# Maximum calibre and the Markov chain of a single trap

## 1. Paths, counts and the claim

Take a model of one trap in the gate oxide of a Si MOSFET. The trap is empty (state 0) or holds an electron (state 1), and the drain current has one level for each state. Reading the current at intervals $\Delta t$ turns the random telegraph signal into a string of zeros and ones. We want probabilities for whole strings, given the mean numbers of steps of each kind: $0\to0$, $0\to1$ (capture), $1\to0$ (emission) and $1\to1$.

We work with any finite number $n$ of states and return to the trap in Section 4. At each **Predict** prompt, write down an answer before reading on.

A path of $N$ steps is $\Gamma=(x_0,x_1,\dots,x_N)$. Its probability is $P(\Gamma)$, and angle brackets denote averages over $P$. The count $N_{ij}(\Gamma)$ is the number of steps from $i$ to $j$, including $j=i$. The first index is the starting state throughout. The **calibre** is the path entropy

$$S[P]=-\sum_\Gamma P(\Gamma)\ln P(\Gamma),\tag{1}$$

with $0\ln0=0$. Our premise is the principle of maximum calibre: among the normalised distributions that reproduce the data, choose the one with the largest $S$. The data are the step frequencies $f_{ij}=\langle N_{ij}\rangle/N$ of long paths.

> **Predict 1.** Can the four frequencies of the trap be chosen freely? Compare the numbers of captures and emissions in one string.

Captures and emissions alternate, so their numbers differ by at most one. For any $n$, each step is counted once, and arrivals at a state pair off with departures except at the two ends:

$$\sum_{ij}N_{ij}=N,\qquad \sum_j(N_{ij}-N_{ji})=\delta_{i,x_0}-\delta_{i,x_N}.$$

Average, divide by $N$ and let $N\to\infty$:

$$\sum_{ij}f_{ij}=1,\qquad \sum_jf_{ij}=\sum_jf_{ji}\equiv\pi_i.\tag{2}$$

Here $\pi_i$ is the fraction of time spent in state $i$. Call a non-negative table that obeys (2) *balanced*. We assume that the data are balanced and that every $f_{ij}>0$.

**The claim.** Give each count a multiplier $\gamma_{ij}$, with the sign convention $W_{ij}=e^{\gamma_{ij}}$. Let $\lambda$ be the largest eigenvalue of $W$, the Perron eigenvalue, with positive right and left eigenvectors:

$$Wv=\lambda v,\qquad u^{\mathsf T}W=\lambda u^{\mathsf T},\qquad \sum_iu_iv_i=1.$$

Then a path is weighted by the product of the $W_{ij}$ along it. Away from its ends the process is a Markov chain, with transition probabilities, stationary weights and step frequencies

$$p_{ij}=\frac{W_{ij}v_j}{\lambda v_i},\qquad \pi_i=u_iv_i,\qquad f_{ij}=\pi_ip_{ij}=\frac{\partial\ln\lambda}{\partial\gamma_{ij}}.\tag{3}$$

Both derivations use Gibbs' inequality: two normalised distributions $A$ and $B$ on a finite set, with $B$ positive, satisfy $\sum A\ln(A/B)\ge0$, with equality if and only if $A=B$.

## 2. First derivation: multipliers and the transfer matrix

### The weight of a path

Treat each $P(\Gamma)$ as a variable and make

$$S+\sum_{ij}\gamma_{ij}\langle N_{ij}\rangle-\nu\Big(\sum_\Gamma P(\Gamma)-1\Big)$$

stationary, where $\nu$ enforces normalisation.

> **Predict 2.** The constraints are linear in $P$. How will $P(\Gamma)$ depend on the counts?

The derivative with respect to $P(\Gamma)$ gives $-\ln P-1+\sum_{ij}\gamma_{ij}N_{ij}-\nu=0$. The solution is exponential in the counts, and each step contributes one factor:

$$P_W(\Gamma)=\frac1{Z_N}\prod_{ij}W_{ij}^{N_{ij}(\Gamma)}=\frac1{Z_N}\prod_{t=0}^{N-1}W_{x_tx_{t+1}}.\tag{4}$$

The constant $Z_N$ normalises the distribution. To see that (4) is a maximum, take any $P$ with the same mean counts as $P_W$. Since $\ln P_W$ is linear in the counts, it has the same average under both distributions, and Gibbs' inequality gives

$$S[P]\le-\sum_\Gamma P\ln P_W=\ln Z_N-\sum_{ij}\gamma_{ij}\langle N_{ij}\rangle=S[P_W].$$

Equality requires $P=P_W$, so the maximiser for those counts is unique.

### Summing over past and future

A sum over an intermediate state in (4) is a matrix multiplication. With $\mathbf 1$ the column of ones, define

$$a(t)^{\mathsf T}=\mathbf 1^{\mathsf T}W^t,\qquad b(m)=W^m\mathbf 1,\qquad Z_N=\mathbf 1^{\mathsf T}W^N\mathbf 1.$$

Thus $a_i(t)$ is the total weight of all $t$-step pasts that end in $i$, and $b_i(m)$ is that of all $m$-step futures that start from $i$.

> **Predict 3.** Given the whole history up to $x_t=i$, is the probability of stepping to $j$ equal to $W_{ij}/\sum_kW_{ik}$?

The probability of a history $(x_0,\dots,x_t)$ is the product of its $t$ factors of $W$, times $b_{x_t}(N-t)/Z_N$. Divide the probability of the history extended by one step by that of the history itself. All factors belonging to the past cancel:

$$P_W(x_{t+1}=j\mid x_0,\dots,x_t=i)=\frac{W_{ij}\,b_j(m-1)}{b_i(m)},\qquad m=N-t.\tag{5}$$

The earlier states have dropped out, so the process is Markov at every finite $N$. Its transition probabilities depend on the number $m$ of steps that remain. The guess $W_{ij}/\sum_kW_{ik}$ is the case $m=1$, the last step. At earlier steps each destination is also weighted by the futures that it opens.

The same sums give the probabilities of a state and of a step:

$$P_W(x_t=i)=\frac{a_i(t)\,b_i(N-t)}{Z_N},$$

$$P_W(x_t=i,\,x_{t+1}=j)=\frac{a_i(t)\,W_{ij}\,b_j(N-t-1)}{Z_N}.\tag{6}$$

### Moving away from the ends

> **Predict 4.** Hold $W$ fixed. What direction does $W^m\mathbf 1$ take as $m$ grows, and what becomes of (5)?

All entries of $W$ are positive, so the Perron–Frobenius theorem applies. There is a simple eigenvalue $\lambda>0$ with positive right and left eigenvectors $v$ and $u$. Every other eigenvalue has a smaller modulus and has no positive eigenvector. Choose $\eta<1$ so that $\eta\lambda$ exceeds all those other moduli. With $u^{\mathsf T}v=1$,

$$W^m=\lambda^m\left[vu^{\mathsf T}+O(\eta^m)\right].$$

The leading terms of the three sums are therefore

$$a_i(t)\simeq\lambda^t(\mathbf 1^{\mathsf T}v)\,u_i,\qquad b_i(m)\simeq\lambda^m(u^{\mathsf T}\mathbf 1)\,v_i,\qquad Z_N\simeq\lambda^N(\mathbf 1^{\mathsf T}v)(u^{\mathsf T}\mathbf 1).$$

Insert them into (5) and into the state probability. The bracketed constants cancel, leaving

$$\frac{W_{ij}\,b_j(m-1)}{b_i(m)}=\frac{W_{ij}v_j}{\lambda v_i}+O(\eta^m),\qquad P_W(x_t=i)=u_iv_i+O(\eta^t+\eta^{N-t}).\tag{7}$$

These are $p_{ij}$ and $\pi_i$ of (3). The transition probabilities settle far from the final end, and the state probabilities settle far from both ends. The right eigenvector makes the rows of $p$ sum to one, and the left eigenvector makes $\pi$ stationary:

$$\sum_jp_{ij}=\frac{(Wv)_i}{\lambda v_i}=1,\qquad \sum_i\pi_ip_{ij}=\frac{(u^{\mathsf T}W)_j\,v_j}{\lambda}=\pi_j.$$

### What the multipliers are conjugate to

> **Predict 5.** Equation (4) gives $\langle N_{ij}\rangle=\partial\ln Z_N/\partial\gamma_{ij}$. What replaces $\ln Z_N$ when counts are taken per step?

Sum (6) over $t$. The corrections decay geometrically from each end, so their sum stays bounded as $N$ grows:

$$\langle N_{ij}\rangle=N\,\frac{u_iW_{ij}v_j}{\lambda}+O(1).$$

A simple eigenvalue is differentiable in the matrix entries. Differentiate $Wv=\lambda v$ and multiply from the left by $u^{\mathsf T}$. The terms in $dv$ cancel, and $d\lambda=u^{\mathsf T}(dW)v$. Since $dW_{ij}=W_{ij}\,d\gamma_{ij}$,

$$\frac{\partial\ln\lambda}{\partial\gamma_{ij}}=\frac{u_iW_{ij}v_j}{\lambda}=\pi_ip_{ij}=\lim_{N\to\infty}\frac{\langle N_{ij}\rangle}{N}.\tag{8}$$

It remains to show that the multipliers can match the data. Try $W_{ij}=f_{ij}/\pi_i$. By (2) this matrix has $\lambda=1$, $v=\mathbf 1$ and $u=\pi$, so (8) returns $f_{ij}$. This completes the first derivation.

The matching multipliers are not unique. The change

$$\gamma_{ij}\to\gamma_{ij}+\alpha+\beta_j-\beta_i\tag{9}$$

sends $\lambda\to e^\alpha\lambda$, $v_i\to e^{-\beta_i}v_i$ and $u_i\to e^{\beta_i}u_i$, and leaves $p$ and $\pi$ unchanged. A common shift of the $\beta_i$ does nothing, so (9) has $n$ effective parameters, one for each independent relation in (2).

## 3. Second derivation: an entropy budget

This route starts again from (1) and (2). It finds the chain from the data first and introduces $W$ afterwards.

### The entropy of each step

Impose $\langle N_{ij}\rangle=Nf_{ij}$ at finite $N$, and define

$$q_{ij}=\frac{f_{ij}}{\pi_i},\qquad h(f)=-\sum_{ij}f_{ij}\ln q_{ij}.\tag{10}$$

By (2), the rows of $q$ sum to one and $\sum_i\pi_iq_{ij}=\pi_j$. The stationary Markov chain

$$Q(\Gamma)=\pi_{x_0}\prod_{t=0}^{N-1}q_{x_tx_{t+1}}$$

therefore takes the step $i\to j$ with probability $f_{ij}$ at every time, and it meets the constraints. Let $P$ be any competitor that meets them, with memory of any length.

> **Predict 6.** At fixed counts, can a dependence on earlier states raise the calibre?

Factor $P$ into successive conditional probabilities. Its entropy becomes

$$S[P]=H_0-\sum_{t=0}^{N-1}\big\langle\ln P(x_{t+1}\mid x_0,\dots,x_t)\big\rangle,$$

where $H_0$ is the entropy of the first state. Measure the departure of step $t$ from the rule $q$ by

$$D_t=\left\langle\ln\frac{P(x_{t+1}\mid x_0,\dots,x_t)}{q_{x_tx_{t+1}}}\right\rangle.$$

Gibbs' inequality, applied to each history separately, gives $D_t\ge0$. Equality requires the next state to follow $q$ after every history of non-zero probability.

The average of the denominators' logarithms is fixed by the counts:

$$-\sum_t\langle\ln q_{x_tx_{t+1}}\rangle=-\sum_{ij}\langle N_{ij}\rangle\ln q_{ij}=Nh(f).$$

Combining the last three equations gives the budget

$$S[P]=H_0+Nh(f)-\sum_{t=0}^{N-1}D_t.\tag{11}$$

The term $Nh$ is common to all competitors. Memory makes some $D_t$ positive and enters with a minus sign.

### How much departure can the maximiser afford?

> **Predict 7.** The term $H_0$ cannot exceed $\ln n$. What does that imply for the sum of the $D_t$?

A maximiser exists, because $S$ is continuous on the closed, bounded set of admissible distributions. It does at least as well as $Q$, for which $S[Q]=H(\pi)+Nh$ with $H(\pi)=-\sum_i\pi_i\ln\pi_i$. For the maximiser, (11) then gives

$$\sum_tD_t\le H_0-H(\pi)\le\ln n.\tag{12}$$

The bound is independent of $N$. For any $\varepsilon>0$, at most $(\ln n)/\varepsilon$ steps have $D_t>\varepsilon$, and their fraction of the path tends to zero. In this sense the long path follows the Markov rule $q$, and its calibre per step tends to $h(f)$.

Suppose in addition that the competitors are stationary, meaning that the distribution of a block of consecutive states does not depend on its position. Then $x_0$ has distribution $\pi$ and $H_0=H(\pi)$. The budget forces every $D_t$ to vanish at the maximum, so the maximiser is $Q$ at every $N$.

### Letting the frequencies vary

To find the variables conjugate to the frequencies, choose real numbers $\gamma_{ij}$ and form the Legendre transform

$$\Phi(\gamma)=\max_{f\ \text{balanced}}\Big[h(f)+\sum_{ij}\gamma_{ij}f_{ij}\Big].\tag{13}$$

Rows with $\pi_i=0$ contribute zero to $h$. The bracket is continuous on a closed, bounded set, so the maximum is attained.

The maximising table has no zero entry. A balanced table with a zero entry has one in an occupied row, that is, a row with $\pi_i>0$: otherwise every state would be entered and every row would be occupied and positive. Mixing in a fraction $\varepsilon$ of the uniform table $1/n^2$ then raises $h$ by a term proportional to $\varepsilon\ln(1/\varepsilon)$. For small $\varepsilon$ this outweighs all changes of order $\varepsilon$.

We may therefore differentiate. Enforce (2) by adding to the bracket in (13) the terms

$$-\phi\Big(\sum_{ij}f_{ij}-1\Big)+\sum_k\mu_k\Big(\sum_if_{ik}-\sum_jf_{kj}\Big).$$

> **Predict 8.** No eigenvalue problem has appeared on this route. Which multiplier will turn into $\lambda$, and which into $v$?

Write $h=-\sum_{ij}f_{ij}\ln f_{ij}+\sum_i\pi_i\ln\pi_i$ with $\pi_i=\sum_jf_{ij}$. Then $\partial h/\partial f_{ij}=-\ln q_{ij}$, and the maximum satisfies

$$-\ln q_{ij}+\gamma_{ij}-\phi+\mu_j-\mu_i=0.$$

Define $W_{ij}=e^{\gamma_{ij}}$, $\lambda=e^\phi$, $v_i=e^{\mu_i}$ and $u_i=\pi_i/v_i$. The condition becomes

$$q_{ij}=\frac{W_{ij}v_j}{\lambda v_i}.\tag{14}$$

Now $\sum_jq_{ij}=1$ reads $Wv=\lambda v$, and $\sum_i\pi_iq_{ij}=\pi_j$ reads $u^{\mathsf T}W=\lambda u^{\mathsf T}$. Also $\pi_i=u_iv_i$, and these weights sum to one. The eigenvalue comes from normalisation, and the right eigenvector from the balance of arrivals and departures.

To identify the eigenvalue, let $Ww=\lambda'w$ be any eigenvalue equation for $W$, and pick the index $i$ at which $|w_i|/v_i$ is largest. Then

$$|\lambda'||w_i|\le\sum_jW_{ij}|w_j|\le\frac{|w_i|}{v_i}\sum_jW_{ij}v_j=\lambda|w_i|.$$

No eigenvalue exceeds $\lambda$ in modulus, so $\lambda$ is the Perron eigenvalue and $q$ is the matrix $p$ of (3).

### Conjugacy and path weights

> **Predict 9.** Insert (14) into the bracket of (13). What happens to the terms in $\ln v$?

For any balanced table $f'$, the sum $\sum_{ij}f'_{ij}(\ln v_j-\ln v_i)$ vanishes by (2). With $\pi'$ and $q'$ built from $f'$, it follows that

$$h(f')+\sum_{ij}\gamma_{ij}f'_{ij}=\ln\lambda-\sum_i\pi'_i\sum_jq'_{ij}\ln\frac{q'_{ij}}{q_{ij}}\le\ln\lambda.\tag{15}$$

Equality holds at $f'=f$, so $\Phi=\ln\lambda$.

Conversely, equality requires $q'=q$ in the occupied rows, which makes every row occupied. The ratios $z_j=\pi'_j/\pi_j$ then obey $z_j=\sum_i(\pi_iq_{ij}/\pi_j)z_i$. The largest ratio is thus an average of all the ratios with positive weights, so they are all equal, and normalisation makes them one. The maximising table is unique.

Danskin's theorem now applies: a maximum over a compact set, of a continuous function with continuous parameter derivatives, can be differentiated at fixed maximiser when that maximiser is unique. Hence

$$\frac{\partial\ln\lambda}{\partial\gamma_{ij}}=f_{ij},\qquad h=\ln\lambda-\sum_{ij}\gamma_{ij}f_{ij}.\tag{16}$$

Any positive balanced data are reached in this way: choose $\gamma_{ij}=\ln(f_{ij}/\pi_i)$, for which (15) holds with $\lambda=1$. Finally, insert (14) into $Q$. The ratios of $v$ telescope:

$$Q(\Gamma)=\frac{u_{x_0}v_{x_N}}{\lambda^N}\prod_{t=0}^{N-1}W_{x_tx_{t+1}}.\tag{17}$$

This is the product weight, with one extra factor at each end. It completes the second derivation.

## 4. The trap in numbers

Take a made-up record with $\Delta t$ = 0.1 ms, a filled fraction $\theta$ = 0.2 and $s$ = 0.02 captures per step. Balance fixes the whole table:

$$f_{01}=f_{10}=s,\qquad f_{00}=1-\theta-s,\qquad f_{11}=\theta-s.$$

Equation (10) gives the capture probability $p_{01}=s/(1-\theta)$ = 0.0250 and the emission probability $p_{10}=s/\theta$ = 0.100. The probabilities of staying are $p_{00}=1-p_{01}$ and $p_{11}=1-p_{10}$.

> **Predict 10.** How many of the four multipliers are needed to describe this chain?

Two are needed, since (9) removes the other two. Use that freedom to set $W_{00}=1$ and $W_{01}=W_{10}$:

$$W=\begin{pmatrix}1&\kappa\\ \kappa&y\end{pmatrix},\qquad \lambda=\frac{1+y}2+R,\qquad R=\sqrt{\frac{(1-y)^2}4+\kappa^2}.$$

A path gains a factor $\kappa$ for each switch and a factor $y$ for each step that stays filled. From (3), $p_{00}=1/\lambda$, $p_{11}=y/\lambda$ and $p_{01}p_{10}=\kappa^2/\lambda^2$. Solving gives $\lambda$ = 1.0256, $y$ = 0.9231 and $\kappa$ = 0.05128.

Conjugacy can be checked by differentiating the eigenvalue:

$$\frac{\partial\ln\lambda}{\partial\ln\kappa}=\frac{\kappa^2}{\lambda R},\qquad \frac{\partial\ln\lambda}{\partial\ln y}=\frac{y}{2\lambda}\Big(1-\frac{1-y}{2R}\Big).$$

These come to 0.0400 and 0.180, which are the switching frequency $2s$ and the frequency $\theta-s$ of staying filled. The calibre per step is 0.1585 from (10). Equation (16) gives $\ln\lambda-2s\ln\kappa-(\theta-s)\ln y$ = 0.1585, the same value.

> **Predict 11.** In the ensemble (4) with this $W$, is a capture on the last step as likely as one in the middle?

The right Perron vector is proportional to $(1,\rho)$, with $\rho=(\lambda-1)/\kappa$ = 0.500. The other eigenvector is $(-\rho,1)$. From the trace of $W$, its eigenvalue is $r\lambda$ with $r=1-p_{01}-p_{10}$ = 0.875. Expand $\mathbf 1$ in these two vectors and put $c=(1-\rho)/(1+\rho)$. Then $b(m)$ is a constant times $\lambda^m(1-c\rho r^m,\ \rho+cr^m)$, and (5) gives

$$p_{01}^{(m)}=p_{01}\,\frac{1+(c/\rho)\,r^{m-1}}{1-c\rho\,r^m}.$$

| Steps remaining, $m$ | Capture probability |
|---|---|
| 1 | 0.0488 |
| 2 | 0.0454 |
| 8 | 0.0335 |
| 16 | 0.0278 |
| 32 | 0.0253 |
| $\infty$ | 0.0250 |

The last step has the larger value $\kappa/(1+\kappa)$, and the excess dies away geometrically towards the interior.

The capture and emission probabilities nearly meet on the last step, at 0.0488 and 0.0526, and separate as more steps remain. The plot shows both from (5), as smooth curves through the whole values of $m$, with $W$ held fixed at its value for $\theta$ = 0.2 and $s$ = 0.02. Capture falls to $p_{01}$ = 0.0250 and emission rises to $p_{10}$ = 0.100, and at large $m$ each gap shrinks by the factor $r$ = 0.875 per step.

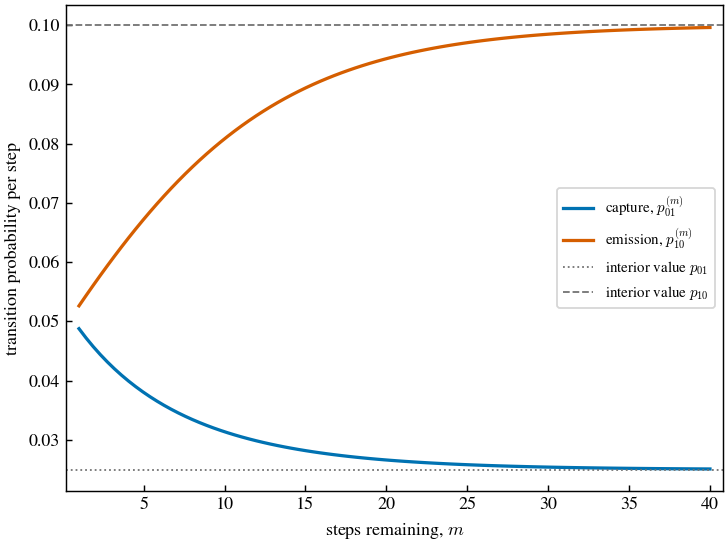

In the interior, an empty spell lasts $k$ readings with probability $p_{00}^{k-1}p_{01}$. Its mean duration, the capture time, is $\Delta t/p_{01}$ = 4 ms. The emission time is likewise $\Delta t/p_{10}$ = 1 ms.

The mean of $x_{t+1}-\theta$ at given $x_t$ is $r(x_t-\theta)$. Iterating gives the covariance

$$\big\langle(x_t-\theta)(x_{t+k}-\theta)\big\rangle=\theta(1-\theta)\,r^k,\qquad k\ge0.$$

The drain current is a linear function of $x_t$, so its covariance decays with the same time constant, $-\Delta t/\ln r$ = 0.749 ms.

## 5. What each route assumes

**Both routes** assume finitely many states, a fixed time step, and positive balanced frequencies. Both use the entropy (1), which treats all paths alike before the data are imposed. Both take the one-step counts as the whole of the data. That premise makes the weight (4) a product of one-step factors, and it makes the term $Nh$ in (11) common to all competitors.

> **Predict 12.** Do the counts, without the maximisation, imply that the trap is Markov?

They do not. Consider a clockwork trap that stays empty for 40 readings, stays filled for 10, and repeats, with its starting phase chosen uniformly. It has the table $f$ of Section 4, yet the time since its last switch determines its next state. It has at most 50 distinct paths, so its calibre is at most 3.91 for any $N$, while that of the chain grows as $Nh$. The Markov property is a consequence of choosing the largest calibre.

Neither route assumes detailed balance, $f_{ij}=f_{ji}$. For two states it follows from (2). For three states on a ring, take $f_{ii}=1/9$, $f_{i,i+1}=1/6$ and $f_{i+1,i}=1/18$. This table is positive and balanced, so (3) applies, and it describes a steady state with a net circulation of $1/9$ per step across each link.

**The first route** holds $W$ fixed as $N$ grows and leaves both ends of the path free. It meets the constraints per step in the limit, with mean counts $Nf_{ij}+O(1)$. It needs the Perron–Frobenius theorem, including the gap between $\lambda$ and the other eigenvalue moduli. In return it proves the Markov property at finite $N$, places the departures from (3) at the ends, and bounds their decay in (7).

**The second route** imposes $\langle N_{ij}\rangle=Nf_{ij}$ at finite $N$ and uses balance from the start. It needs the factorisation into conditional probabilities, Gibbs' inequality and Danskin's theorem. It constructs the positive eigenvectors and uses no spectral gap. Without stationarity, (12) bounds the total departure from the chain but does not say where on the path it lies. With stationarity as an added premise, the maximiser is (17) at every $N$.

For the same $W$, the ensembles (4) and (17) differ by the factor $u_{x_0}v_{x_N}Z_N/\lambda^N$, which involves no interior state. By (7), their transition probabilities and state weights coincide in the limit far from both ends, where both are given by (3).